Question: How many electrons fit into the lowest subband of a rectangular InGaAs/InP wire?

I am modelling a wire etched out of an InGaAs layer and regrown with InP, so that the InGaAs core has a rectangular cross-section with sides Lx (layer thickness) and Ly (etched width). I want to treat the InP as hard walls. How do I get the subbands and the density of states per unit length, spin included? And up to what electron density per length does the second subband stay empty?

Answer

Short version: with Ly ≥ Lx and at zero temperature, the second subband is empty as long as n1D ≤ 2√3/Ly. Neither the mass nor Lx enters. Here is the full derivation.

PREMISES AND CONVENTIONS

• The conduction electrons have one isotropic, parabolic band with a constant effective mass m. Energies are measured from the conduction band edge of the core.
• The potential is zero for 0 < x < Lx and 0 < y < Ly. The InP is replaced by impenetrable walls, so ψ = 0 on all four sides.
• The wire runs along z. It has length L with periodic boundary conditions, and L → ∞ at the end.
• Electrons do not interact, and each orbital state holds two of them, one per spin.
• The filling is taken at temperature T = 0.
• g(E) is the number of states per energy and per length of wire, both spins counted. n1D is the number of electrons per length.

STEP 1: THE SUBBANDS

Inside the wire the Schrödinger equation is

−(ħ²/2m) (∂²/∂x² + ∂²/∂y² + ∂²/∂z²) ψ = E ψ.

Try ψ = X(x) Y(y) Z(z) and divide by ψ. The left side becomes a sum of three terms, each depending on a different coordinate. Since the sum is constant, each term is constant. For the x direction this gives

−X″ = a X, with X(0) = X(Lx) = 0.

To find the sign of a, multiply by X* and integrate by parts. The boundary terms vanish at the walls, which leaves

∫|X′|² dx = a ∫|X|² dx.

So a is real and not negative. If a were 0, X′ would vanish everywhere, and X would be a constant equal to its wall value, zero. That is no state. Hence a = q² with q > 0, and

X = A sin(qx) + B cos(qx).

The wall at x = 0 requires B = 0. The wall at x = Lx requires sin(qLx) = 0, so q = nπ/Lx with n = 1, 2, 3, … The y direction works the same way, with p = 1, 2, 3, … Along z, the periodic condition gives plane waves exp(ikz) with k = 2πj/L, where j is any integer. Together:

ψ = sin(nπx/Lx) sin(pπy/Ly) exp(ikz) (not normalised)

E = E_np + ħ²k²/2m

E_np = (ħ²π²/2m) (n²/Lx² + p²/Ly²)

The sines are complete on their intervals and the plane waves are complete on the periodic length. Their products are therefore complete too, and no level is missing from this list. Each pair (n, p) labels one subband, and E_np is its bottom edge.

STEP 2: COUNTING STATES IN ONE SUBBAND

Fix (n, p) and an energy E > E_np. The states of this subband up to E are those with |k| ≤ K, where

K = √(2m(E − E_np))/ħ.

Allowed k values are 2π/L apart, and they fill an interval of length 2K. Their number is 2K/(2π/L) = KL/π, up to an error of at most 1 from the ends of the interval. Multiply by 2 for spin, divide by L and let L → ∞. The end error drops out:

N_np(E) = 2K/π = (2/πħ) √(2m(E − E_np)).

Note that both signs of k are in this count.

STEP 3: THE DENSITY OF STATES

Differentiate N_np with respect to E. The derivative of √(E − E_np) is 1/(2√(E − E_np)), so the 2 in front cancels:

g_np(E) = (1/πħ) √(2m/(E − E_np)) for E > E_np, and zero for E < E_np.

The total is the sum over all subbands whose edge lies below E:

g(E) = Σ g_np(E), summed over (n, p) with E_np < E.

This sum is finite, because a given E lies above finitely many edges.

To see where the divergence at each edge comes from, use the group velocity v = (1/ħ) dE/dk = ħk/m, taken at k = K. Since v = √(2(E − E_np)/m), the result can be rewritten as

g_np = 2/(πħv).

At the edge the band is flat, v goes to zero, and g_np diverges as the inverse square root of the energy above the edge. This is the van Hove singularity of a one-dimensional band. If several pairs (n, p) share the same edge, their contributions add. In a square wire, for instance, (1,2) and (2,1) coincide and the singularity there has twice the single-subband strength.

The divergence is integrable. A slice of energy w just above the edge contains

∫ g_np dE = (2/πħ) √(2mw)

states per length, which goes to zero with w. So a subband whose edge is just touched by the Fermi level holds no electrons yet.

STEP 4: FILLING THE LOWEST SUBBAND

At T = 0 every state below the Fermi energy E_F is occupied. While E_F lies between the lowest edge E₁₁ and the next one, step 2 with K = k_F gives

n1D = 2k_F/π, or k_F = πn1D/2,

and therefore

E_F − E₁₁ = ħ²k_F²/2m = ħ²π²n1D²/(8m).

STEP 5: WHICH SUBBAND COMES NEXT?

Take Ly ≥ Lx. Any pair other than (1,1) has p ≥ 2 or n ≥ 2.

• If p ≥ 2, then E_np − E₁₁ ≥ (ħ²π²/2m)(4 − 1)/Ly².
• If n ≥ 2, then E_np − E₁₁ ≥ (ħ²π²/2m)(4 − 1)/Lx², which is at least as large, because Lx ≤ Ly.

The smallest possible value is reached by (1,2). The distance to the next edge is

Δ = E₁₂ − E₁₁ = 3ħ²π²/(2mLy²).

STEP 6: THE CRITICAL DENSITY

The second subband holds no electrons as long as E_F − E₁₁ ≤ Δ:

ħ²k_F²/2m ≤ 3ħ²π²/(2mLy²)

k_F ≤ √3 π/Ly

n1D = 2k_F/π ≤ 2√3/Ly.

The converse holds as well. The total density Σ N_np(E_F) is a continuous function of E_F that grows strictly above E₁₁, and it equals 2√3/Ly at E_F = E₁₂. A larger density thus means E_F > E₁₂, and then the second subband is occupied.

So the answer to your question is

n_c = 2√3/Ly (for Ly ≥ Lx, T = 0).

In words: a piece of wire as long as the wire is wide may hold up to 2√3 ≈ 3.46 electrons on average.

Why does the mass cancel? The lowest subband takes up (2/πħ)√(2mΔ) electrons per length before E_F reaches E₁₂. A heavier mass raises the number of states for a given energy range as √m, but it shrinks Δ as 1/m. The product mΔ does not depend on m.

STEP 7: JUST ABOVE THE CRITICAL DENSITY

This also gives a check on n_c from the other side. Let Lx < Ly strictly, and let E_F lie between E₁₂ and the third edge. Every remaining pair has p ≥ 3 or n ≥ 2, so the third edge is the smaller of E₁₃ and E₂₁. Call the Fermi wave numbers of the two occupied subbands k₁ and k₂. Both subbands end at the same Fermi energy, which gives

k₁² − k₂² = 3π²/Ly²,

and the density gives

k₁ + k₂ = πn1D/2.

Dividing the first by the second yields k₁ − k₂ = 6π/(n1D Ly²). Half the sum and half the difference then give

k₁ = πn1D/4 + 3π/(n1D Ly²)

k₂ = πn1D/4 − 3π/(n1D Ly²).

Setting k₂ = 0 returns n1D² = 12/Ly², which is n1D = 2√3/Ly again.

Up to n_c the first subband holds all the electrons, whereas above n_c the second takes up most of those added. The curves show the density in each of the two subbands against the total density n1D, at T = 0 and for a wire with Lx = 10 nm and Ly = 40 nm. Just above n_c the curve of the first subband is almost flat, while that of the second rises steeply from zero.

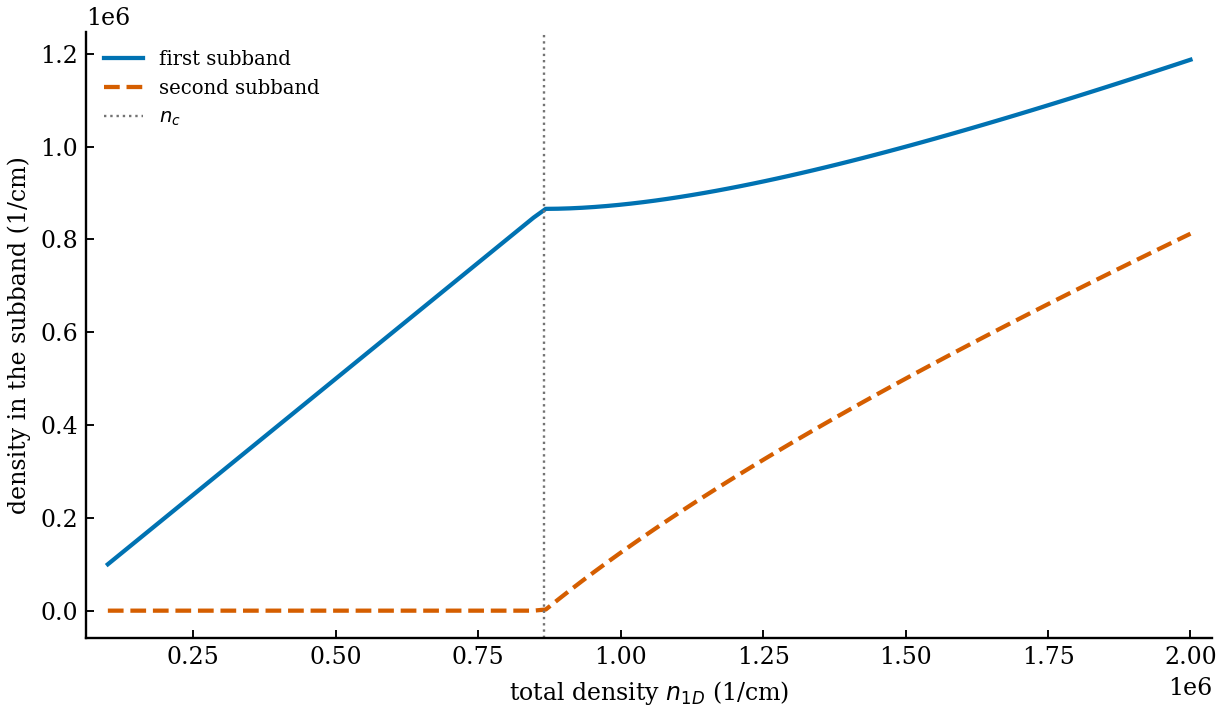

NUMBERS FOR A MODEL InGaAs/InP WIRE

Take a core with Lx = 10 nm and Ly = 40 nm, and an assumed effective mass m = 0.04 mₑ, where mₑ is the free electron mass. The energies below are those of this hard-wall model.

Subband edges:

E₁₁ = 99.9 meV
E₁₂ = 118 meV
E₁₃ = 147 meV
E₂₁ = 382 meV

The spacing of the first two is Δ = 17.6 meV, and the critical density is

n_c = 2√3/Ly = 8.66 × 10⁵ per cm.

First choose n1D = 6 × 10⁵ per cm. This is below n_c, so one subband is occupied:

k_F = 0.0942 per nm
E_F − E₁₁ = 8.46 meV, which is less than Δ
g(E_F) = 3.55 per eV per nm

Now raise the density to n1D = 10⁶ per cm, which is above n_c. The formulas of step 7 give

k₁ = 0.137 per nm
k₂ = 0.0196 per nm
E_F = 118 meV

This Fermi energy lies between E₁₂ and E₁₃, and E₁₃ is below E₂₁, so two subbands are occupied, as step 7 assumed. The second one holds 2k₂/π = 1.25 × 10⁵ electrons per cm, a fraction 0.125 of the total. Yet because g_np is proportional to 1/v, and hence to 1/k, it contributes 7.00 times as much to the density of states at E_F as the first subband does. That is the van Hove singularity at work: the nearly empty subband dominates g(E_F).